# Statistical error and optimal bin in root sampling

## Question

The optical band of a model gate oxide is sampled at random. Each draw picks a wavevector $\mathbf q$ uniformly in the first Brillouin zone, picks one of the $m$ optical branches with equal probability, and solves the dynamical matrix for the frequency of that branch. The $n$ draws are independent. Frequencies are quoted as wavenumbers $\nu=\omega/(2\pi c)$, and the density of states is normalised to one:

$$g(\nu)=\frac1m\sum_{s=1}^{m}\int_{\rm BZ}\frac{d^3q}{V_{\rm BZ}}\,\delta\big(\nu-\nu_s(\mathbf q)\big),\qquad \int g\,d\nu=1 .$$

Here $V_{\rm BZ}$ is the volume of the zone. With $N$ the number of sampled frequencies in a bin of width $D$ centred at $\nu_0$, the histogram estimate is

$$\hat g=\frac{N}{nD}.$$

Find its variance and bias at the bin centre, the bin width with the smallest mean square error, and the dependence of that error on $n$. Find also the bias when the bin is replaced by a normalised Gaussian of standard deviation $\sigma$. Give two derivations, state what each assumes, and evaluate the result for the model band.

## Answer

Below, $g$ and $g''$ without an argument are taken at $\nu_0$, with $g>0$ and $g''\neq0$. To leading order for small $D$ and $\sigma$,

$$\operatorname{Var}\hat g=\frac{g}{nD},\qquad \text{bias}=\frac{g''D^2}{24},\qquad D_*=\left(\frac{144\,g}{n\,g''^2}\right)^{1/5},$$

the root-mean-square (rms) error at $D_*$ falls as $n^{-2/5}$, and the Gaussian bias is $\sigma^2g''/2$.

Both derivations use the following definitions. The bias is $E\hat g-g$, where $E$ is the average over all samples. The mean square error is

$$M=E(\hat g-g)^2=\operatorname{Var}\hat g+(E\hat g-g)^2 ,$$

because the cross term contains $E(\hat g-E\hat g)=0$. The optimal bin is the one that minimises the leading terms of $M$.

## Derivation 1: counting and Taylor expansion

**Step 1, the count.** By the definition of $g$, one draw falls in the bin with probability

$$p=\int_{-D/2}^{D/2}g(\nu_0+u)\,du .$$

For independent draws the generating function of $N$ is

$$\Pi(z)=E z^N=(1-p+pz)^n .$$

Its derivatives at $z=1$ are $\Pi'=np$ and $\Pi''=n(n-1)p^2$. Hence $EN=np$ and

$$\operatorname{Var}N=\Pi''+\Pi'-\Pi'^2=np(1-p).$$

**Step 2, the variance.** Write $\bar g=p/D$ for the mean of $g$ over the bin. Division by $(nD)^2$ gives

$$\operatorname{Var}\hat g=\frac{p(1-p)}{nD^2}=\frac{\bar g}{nD}\,(1-D\bar g).$$

As $D\to0$, $\bar g\to g$ and $D\bar g\to0$, so the leading term is $g/(nD)$.

**Step 3, the bias.** The mean of the estimate is $E\hat g=p/D=\bar g$. Let $|g''''|\le B$ in the bin. Taylor's theorem gives

$$g(\nu_0+u)=g+g'u+\tfrac12g''u^2+\tfrac16g'''u^3+r(u),\qquad |r(u)|\le \frac{B u^4}{4!}.$$

The odd terms integrate to zero over the symmetric bin, and the mean of $u^2$ over the bin is $D^2/12$. Therefore

$$E\hat g-g=\frac{g''D^2}{24}+R,\qquad |R|\le\frac{B D^4}{2^4\,5!}.$$

**Step 4, the optimum.** The leading mean square error and its derivative are

$$M(D)=\frac{g}{nD}+\frac{g''^2D^4}{24^2},\qquad \frac{dM}{dD}=-\frac{g}{nD^2}+\frac{4g''^2D^3}{24^2}.$$

The product $D^2\,dM/dD$ increases with $D$ and changes sign once, from negative to positive. Its zero is therefore the minimum:

$$D_*^5=\frac{24^2}{4}\,\frac{g}{n g''^2}=\frac{144\,g}{n g''^2}.$$

**Step 5, the error.** At the zero of the derivative, $g''^2D_*^4/24^2=g/(4nD_*)$. The squared bias is thus one quarter of the variance, and

$$M(D_*)=\frac54\,\frac{g}{nD_*}.$$

Since $D_*\propto n^{-1/5}$, $M(D_*)\propto n^{-4/5}$ and the rms error is proportional to $n^{-2/5}$.

**Step 6, Gaussian smearing.** The estimate is now the average over the draws of $G_\sigma(\nu_i-\nu_0)$, with

$$G_\sigma(u)=\frac{e^{-u^2/(2\sigma^2)}}{\sigma\sqrt{2\pi}} .$$

Its mean is $\int G_\sigma(u)\,g(\nu_0+u)\,du$. Let the bound $B$ hold on the whole line. The same Taylor expansion, with the Gaussian moments $\langle u^2\rangle=\sigma^2$ and $\langle u^4\rangle=3\sigma^4$, gives

$$\text{bias}=\frac{\sigma^2g''}{2}+R_\sigma,\qquad |R_\sigma|\le\frac{B\sigma^4}{8}.$$

## Derivation 2: Fourier filter and an inequality

**Step 1, the estimate as a filter.** Let $K(u)$ be an even window of unit area, and write

$$\hat g=\frac1n\sum_{i=1}^nK(\nu_i-\nu_0).$$

The histogram has $K=1/D$ for $|u|<D/2$ and zero outside. The Gaussian estimate has $K=G_\sigma$. The Fourier convention is

$$\varphi(k)=\int g(\nu)e^{ik\nu}d\nu,\qquad g(\nu)=\frac1{2\pi}\int\varphi(k)e^{-ik\nu}dk,$$

with the premise $\int(1+k^4)|\varphi|\,dk<\infty$. Insertion of the inverse transform into the mean gives

$$E\hat g=\int K(u)g(\nu_0+u)\,du=\frac1{2\pi}\int W(k)\varphi(k)e^{-ik\nu_0}dk,\qquad W(k)=\int K(u)\cos(ku)\,du .$$

**Step 2, the bias.** For the histogram,

$$W(k)=\frac{\sin(kD/2)}{kD/2}.$$

The inequality $0\le\cos x-1+x^2/2\le x^4/4!$, averaged over the bin with $x=ku$, gives

$$0\le W(k)-1+\frac{k^2D^2}{24}\le\frac{k^4D^4}{2^4\,5!}.$$

Under the inverse transform, a factor $-k^2$ is a second derivative with respect to $\nu$. The term $-k^2D^2/24$ therefore contributes $g''D^2/24$ to $E\hat g-g$. The remainder is of order $D^4$, because $k^4\varphi$ is absolutely integrable.

For the Gaussian, $W(k)=e^{-\sigma^2k^2/2}$, and

$$0\le W(k)-1+\frac{\sigma^2k^2}{2}\le\frac{\sigma^4k^4}{8}.$$

The same rule gives the bias $\sigma^2g''/2$ with a remainder of order $\sigma^4$.

**Step 3, the variance.** The square of $\hat g$ is a double sum over draws. Its $n$ diagonal terms have mean $E K^2$, and its $n(n-1)$ off-diagonal terms have mean $(E\hat g)^2$ by independence. Hence

$$\operatorname{Var}\hat g=\frac{E K^2-(E\hat g)^2}{n}.$$

For the histogram $K^2=K/D$, so the filter belonging to $K^2$ is $W(k)/D$ and

$$E K^2=\frac1{2\pi D}\int W(k)\varphi(k)e^{-ik\nu_0}dk=\frac{g}{D}+O(D).$$

The term $(E\hat g)^2$ stays finite as $D\to0$, while $EK^2$ grows as $1/D$. The leading variance is $g/(nD)$.

**Step 4, the optimum without differentiation.** Put $a=g/n$ and $b=g''^2/24^2$. Split $a/D$ into four equal parts and apply the inequality between the arithmetic and geometric means to five positive numbers:

$$M=4\cdot\frac{a}{4D}+bD^4\;\ge\;5\left[\left(\frac{a}{4D}\right)^4bD^4\right]^{1/5}=5\left(\frac a4\right)^{4/5}b^{1/5}.$$

The width $D$ has cancelled from the bound. Equality holds when the five numbers are equal, $a/(4D)=bD^4$, which gives

$$D_*^5=\frac{a}{4b}=\frac{144\,g}{n g''^2}.$$

The minimum is

$$M(D_*)=\frac54\left(\frac gn\right)^{4/5}\left(\frac{g''^2}{144}\right)^{1/5},$$

and its square root falls as $n^{-2/5}$.

## What each route assumes

**Both routes** take independent draws distributed as $g$, with $g>0$ and $g''\ne0$ at the bin centre, and keep leading terms in small $D$. For $D=xn^{-1/5}$ at fixed $x$, both kept terms of $M$ scale as $n^{-4/5}$. The relative corrections to them tend to zero with $D$, so the leading form of $M$ is justified as $n\to\infty$.

**Derivation 1** needs, for the histogram, a bounded fourth derivative inside the bin. The shape of $g$ elsewhere in the band does not enter. Its Gaussian step needs the bound on the whole line, because the Gaussian has weight everywhere.

**Derivation 2** needs $k^4\varphi$ to be absolutely integrable. This makes $g''''$ continuous and bounded on the whole line, which is a stronger premise. A kink of $g$ outside the bin violates it, yet leaves the histogram part of Derivation 1 intact.

## Evaluation for the model band

The model oxide has assumed band edges at 400 cm$^{-1}$ and 600 cm$^{-1}$, so its width is $w=$ 200 cm$^{-1}$. With $u$ measured from the middle of the band, the assumed profile is

$$g(u)=\frac{16}{5w}\cos^6\!\frac{\pi u}{w}\quad(|u|\le w/2),\qquad g=0\ \text{outside}.$$

The profile and its first five derivatives vanish at the edges. Six integrations by parts then bound $|\varphi|$ by a constant times $k^{-6}$, so the premises of both routes hold. At the centre,

$$g=\frac{16}{5w},\qquad g''=-\frac{6\pi^2}{w^2}\,g,\qquad \frac{D_*}{w}=\left(\frac{5}{4\pi^4n}\right)^{1/5}.$$

For $n=$ 20000 draws:

| Quantity at the band centre | Value |
|---|---|
| optimal bin $D_*$ | 11.5 cm$^{-1}$ |
| standard deviation divided by $g$ | 1.65 % |
| bias divided by $g$ | −0.823 % |
| rms error divided by $g$ | 1.84 % |

The bias is negative because $g''<0$: the bin average lies below the peak.

**Check of the optimum.** For this profile the bin probability has a closed form. With $d=D/w$,

$$p=d+\frac{3\sin\pi d}{2\pi}+\frac{3\sin2\pi d}{10\pi}+\frac{\sin3\pi d}{30\pi},$$

and the mean square error without truncation is

$$w^2M=\frac{p(1-p)}{nd^2}+\left(\frac pd-\frac{16}5\right)^2 .$$

It has a local minimum at $D=$ 11.6 cm$^{-1}$, to be compared with the leading-order value in the table.

The bin width $D$ is varied in the figure, which shows the errors at the band centre divided by $g$, for fixed $n=$ 20000 draws and band width $w=$ 200 cm$^{-1}$. The standard deviation falls with $D$ while the size of the bias grows, so the rms error has a minimum between them. The rms error without truncation lies below the leading-order curve, but the two minima are at nearly the same width.

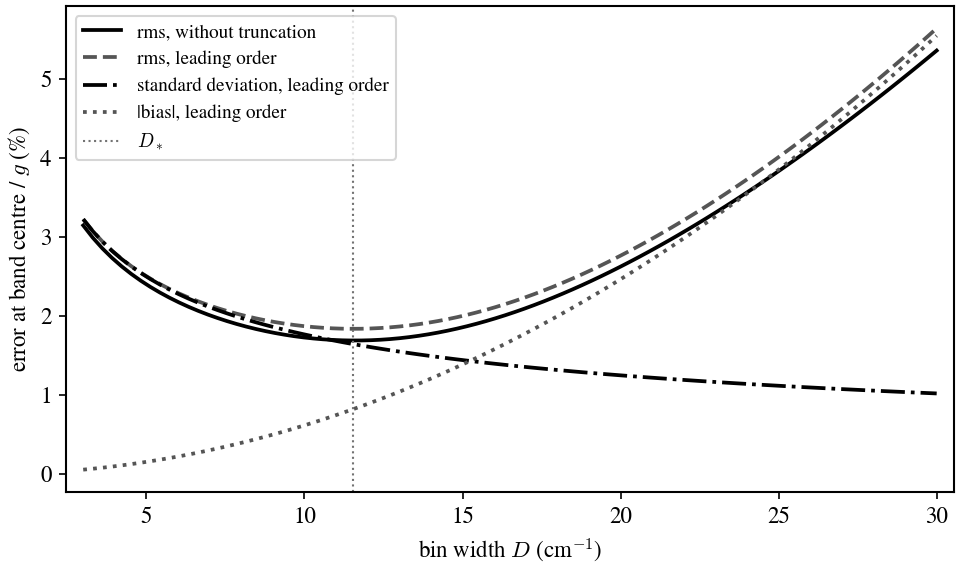

**Gaussian of equal bias.** Equating $\sigma^2/2$ to $D^2/24$ gives $\sigma=D/\sqrt{12}$. For $D=D_*$ this is $\sigma=$ 3.33 cm$^{-1}$. Direct integration of the profile with this Gaussian gives a bias of −0.814 % of $g$, against −0.823 % from $\sigma^2g''/2$.

**Cost of accuracy.** Taking $2^5$ times as many draws halves the optimal bin and divides the leading rms error by 4.